# Where should the GaCl nozzle sit?

**Lecturer:** Let a dilute precursor of mole fraction $x$ ride in steady carrier gas of molar density $C$ and velocity $\mathbf u$, with diffusivity $D$ and no gas-phase reaction. Its flux is $\mathbf N=C\mathbf u x-CD\nabla x$, with $\nabla\cdot\mathbf N=0$. The normal $\mathbf n$ points out of the gas. Wafer and absorbing walls hold $x=0$, inert walls have $\mathbf N\cdot\mathbf n=0$, and the outlet has $\partial_n x=0$. At the inlet the total injected flux $J=-\mathbf N\cdot\mathbf n$ is prescribed.

**Student:** To compare ten nozzle positions I solve for $x$ ten times. Why bring in another field?

**Lecturer:** Because one field serves all ten. Take $\phi$ with
$$C\mathbf u\cdot\nabla\phi+\nabla\cdot(CD\nabla\phi)=0 .$$
The product rule then gives
$$\nabla\cdot(\phi\mathbf N+xCD\nabla\phi)=\phi\,\nabla\cdot\mathbf N+x\,[C\mathbf u\cdot\nabla\phi+\nabla\cdot(CD\nabla\phi)]=0 ,$$
so the outward flux of the bracket on the left integrates to zero over the boundary. Set $\phi=1$ on the wafer, $\phi=0$ on absorbing walls, and $\partial_n\phi=0$ at inlet and inert walls. At the outlet the integrand is $Cx(u_n\phi+D\,\partial_n\phi)$, which vanishes if $u_n\phi+D\,\partial_n\phi=0$. What remains is
$$\int_{\rm wafer}\mathbf N\cdot\mathbf n\,dA=\int_{\rm inlet}J\,\phi\,dA .$$
A thin nozzle therefore delivers the fraction $\phi$, taken at its own position, to the wafer.

## Three groups

**Student:** For a real reactor $\phi$ depends on everything.

**Lecturer:** Then take a model: a wide channel of height $H$ and length $L$, uniform $C$ and $D$, and plug flow $u$. The GaN wafer fills the floor, the ceiling absorbs GaCl, and the nozzle is a thin slit in the inlet plane at height $z$. Five quantities $z,H,L,u,D$ with two dimensions leave three groups:
$$\zeta=\frac zH,\qquad \tau=\frac{DL}{uH^2},\qquad P=\frac{uL}{D}.$$
Here $\tau$ compares transit time with diffusion time across the channel, and $P$ compares flow with diffusion along it. With $X$ the distance from the inlet divided by $L$,
$$\phi_X+\frac{\phi_{XX}}P+\tau\phi_{\zeta\zeta}=0 .$$
The function $1-\zeta$ satisfies everything except the outlet condition. Since $1-\zeta=\sum_n \frac{2}{n\pi}\sin n\pi\zeta$ for $0<\zeta\le1$, write
$$\phi=1-\zeta-\sum_{n\ge1}\frac{2}{n\pi}\sin(n\pi\zeta)\,G_n(X),$$
where, with $\Lambda_n=n^2\pi^2\tau$,
$$\frac{G_n''}P+G_n'=\Lambda_nG_n,\qquad G_n'(0)=0,\qquad G_n(1)+\frac{G_n'(1)}P=1 .$$
The two exponentials $e^{P(-1\pm a_n)X/2}$ solve this, and at the inlet
$$g_n=G_n(0)=\frac{4a_n\,e^{P(1-a_n)/2}}{(1+a_n)^2-(1-a_n)^2e^{-Pa_n}},\qquad a_n=\sqrt{1+\frac{4\Lambda_n}P}.$$
From here on $\phi$ means its inlet value.

## Axial mixing: the parameter $P$

**Student:** Surely I can drop axial diffusion.

**Lecturer:** Expand first. At fixed $\Lambda$ and large $P$, $P(1-a)/2=-\Lambda+\Lambda^2/P+\dots$, while the prefactor departs from 1 at order $P^{-2}$. For small $P$, expand the equation for $G$ in powers of $P$. Thus
$$g\simeq e^{-\Lambda}\Big(1+\frac{\Lambda^2}P\Big)\ (P\to\infty),\qquad g\simeq\frac1{1+\Lambda}\Big(1-\frac{P\Lambda^2}{6(1+\Lambda)}\Big)\ (P\to0).$$
In the second limit the gas is mixed along the channel, and the series sums to
$$\phi\to\frac{\sinh[(1-\zeta)/\sqrt\tau]}{\sinh[1/\sqrt\tau]} .$$

**Student:** Where does one regime turn into the other?

**Lecturer:** For weakly absorbed modes, $\Lambda\ll1$, expansion of $g$ gives
$$g=1-\Lambda+\Big[\frac12+\frac{P-1+e^{-P}}{P^2}\Big]\Lambda^2+\dots$$
The fraction tends to $1/2$ at small $P$ and to $1/P$ at large $P$. These asymptotes cross at $P=2$, or $L=2D/u$. For a strongly absorbed mode the large-$P$ form also needs $P\gg\Lambda^2$.

## Transit time: the parameter $\tau$

**Student:** And a very long channel sends everything to the wafer?

**Lecturer:** No, the ceiling competes. At fixed $P$ and $\tau\to\infty$,
$$\phi\simeq1-\zeta-\frac2\pi\sin(\pi\zeta)\,g_1 ,$$
because higher modes decay faster. The limit $1-\zeta$ is set by position alone. For large $P$, $g_1\simeq e^{-\pi^2\tau}$, so the crossover is at $\pi^2\tau=1$:
$$L_c=\frac{uH^2}{\pi^2D}.$$

For small $\tau$ use $y=\zeta/\sqrt\tau=z\sqrt{u/(DL)}$. Let $F(y)$ be the inlet value with the ceiling moved to infinity. Images restore the ceiling:
$$\phi=F\Big(\frac{\zeta}{\sqrt\tau}\Big)-F\Big(\frac{2-\zeta}{\sqrt\tau}\Big)+F\Big(\frac{2+\zeta}{\sqrt\tau}\Big)-\dots$$
The terms cancel in pairs at $\zeta=1$ and leave $F(0)=1$ at $\zeta=0$. For $P\to0$, $F=e^{-y}$. For $P\to\infty$ at fixed $y$, the mode sum becomes an integral and
$$F(y)\simeq\operatorname{erfc}\frac y2-\frac{y(6-y^2)}{8\sqrt\pi\,P}\,e^{-y^2/4}.$$

**Student:** The correction changes sign. Is that an error?

**Lecturer:** No. At this order axial diffusion lowers the capture from a nozzle with $y<\sqrt6$ and raises it from a higher one.

## Height: the parameter $\zeta$

**Student:** I would just put the nozzle low.

**Lecturer:** The price of height is a slope. Linearising the sines at either surface,
$$\phi\simeq1-S\zeta\ (\zeta\to0),\qquad \phi\simeq(1-\zeta)\Big[1+2\sum_n(-1)^ng_n\Big]\ (\zeta\to1),$$
with $S=1+2\sum_n g_n$. The wafer tangent reaches zero at $z_c=H/S$, which I take as the crossover height. For $P\to\infty$ followed by $\tau\to0$ it becomes $\sqrt{\pi DL/u}$.

**Student:** But my knob is the flow, and it moves both $\tau$ and $P$.

**Lecturer:** Their product $P\tau=(L/H)^2$ stays fixed. As $u\to0$,
$$g_n\simeq\frac{uH/D}{n\pi\sinh(n\pi L/H)},$$
so $\phi$ approaches $1-\zeta$ with a correction linear in $u$. For fast flow, keep $y$ fixed by lowering the nozzle as $u^{-1/2}$; the capture then tends to $\operatorname{erfc}(y/2)$.

The approach to $1-\zeta$ as $u\to0$ is shown by plotting $\phi$ against nozzle height for three flow velocities, together with the limit itself. The channel has $H=$ 3 cm and $L=$ 5 cm, with an assumed diffusivity $D=$ 1.5 cm²/s. Slowing the flow lifts the capture at every height between the two surfaces towards the straight line, while fast flow leaves a high capture only close to the wafer.

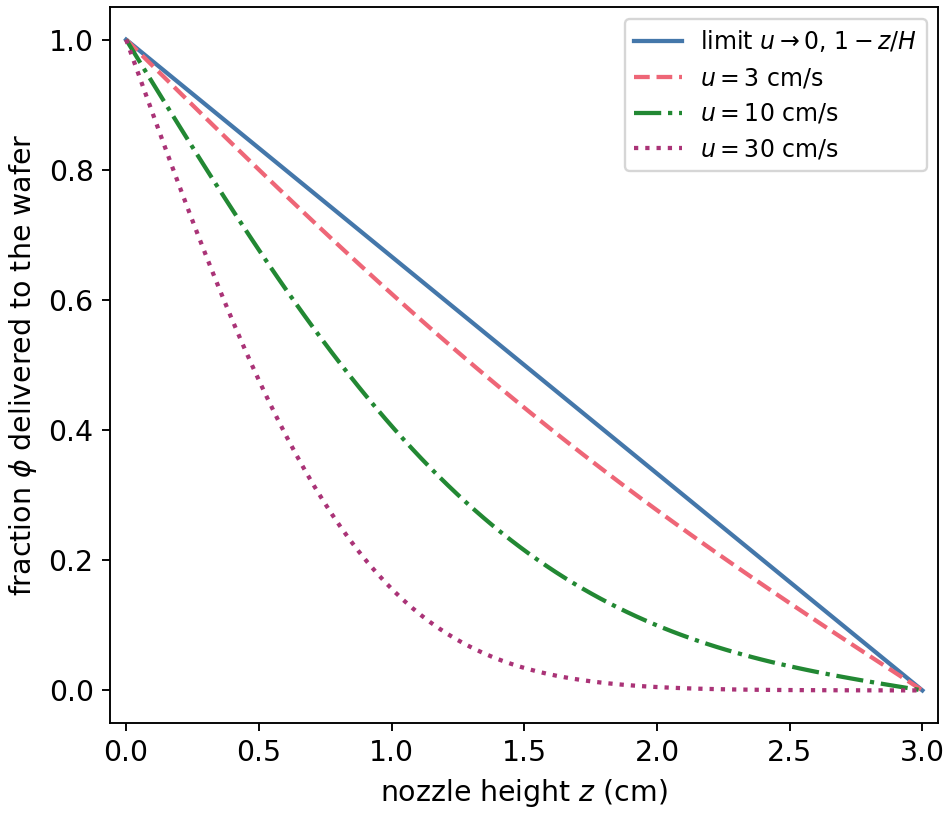

## Numbers for the nozzle

**Student:** Give me centimetres.

**Lecturer:** Take $H=$ 3 cm, $L=$ 5 cm, $u=$ 10 cm/s and an assumed GaCl diffusivity of 1.5 cm²/s. Then $\tau=$ 0.0833 and $P=$ 33.3. The crossover lengths are $2D/u=$ 0.300 cm for axial mixing and $L_c=$ 6.08 cm for ceiling competition. The channel lies between them. The crossover height is $z_c=$ 1.50 cm.

Mirror symmetry of plug flow gives the ceiling share as $\phi(1-\zeta)$, and conservation gives the outlet share:

| Nozzle height (cm) | Wafer | Ceiling | Outlet |
|---|---|---|---|
| 0.5 | 0.677 | 0.0372 | 0.286 |
| 1 | 0.406 | 0.0999 | 0.494 |
| 1.5 | 0.215 | 0.215 | 0.569 |

**Student:** Could I have found the middle row by hand?

**Lecturer:** Yes. There $y=$ 1.15. The error function gives 0.414, and the axial term brings it to 0.406, against 0.406 from the full series. The first-mode axial correction $\Lambda_1^2/P$ is 0.0203.

**Student:** And with a feed of 2 × 10⁻⁶ mol/s?

**Lecturer:** Multiply by $\phi$: the wafer receives 8.13 × 10⁻⁷ mol/s from the middle position and 1.35 × 10⁻⁶ mol/s from the lowest. For several slits, add each feed times its own $\phi$. These are results of the model with its assumed diffusivity.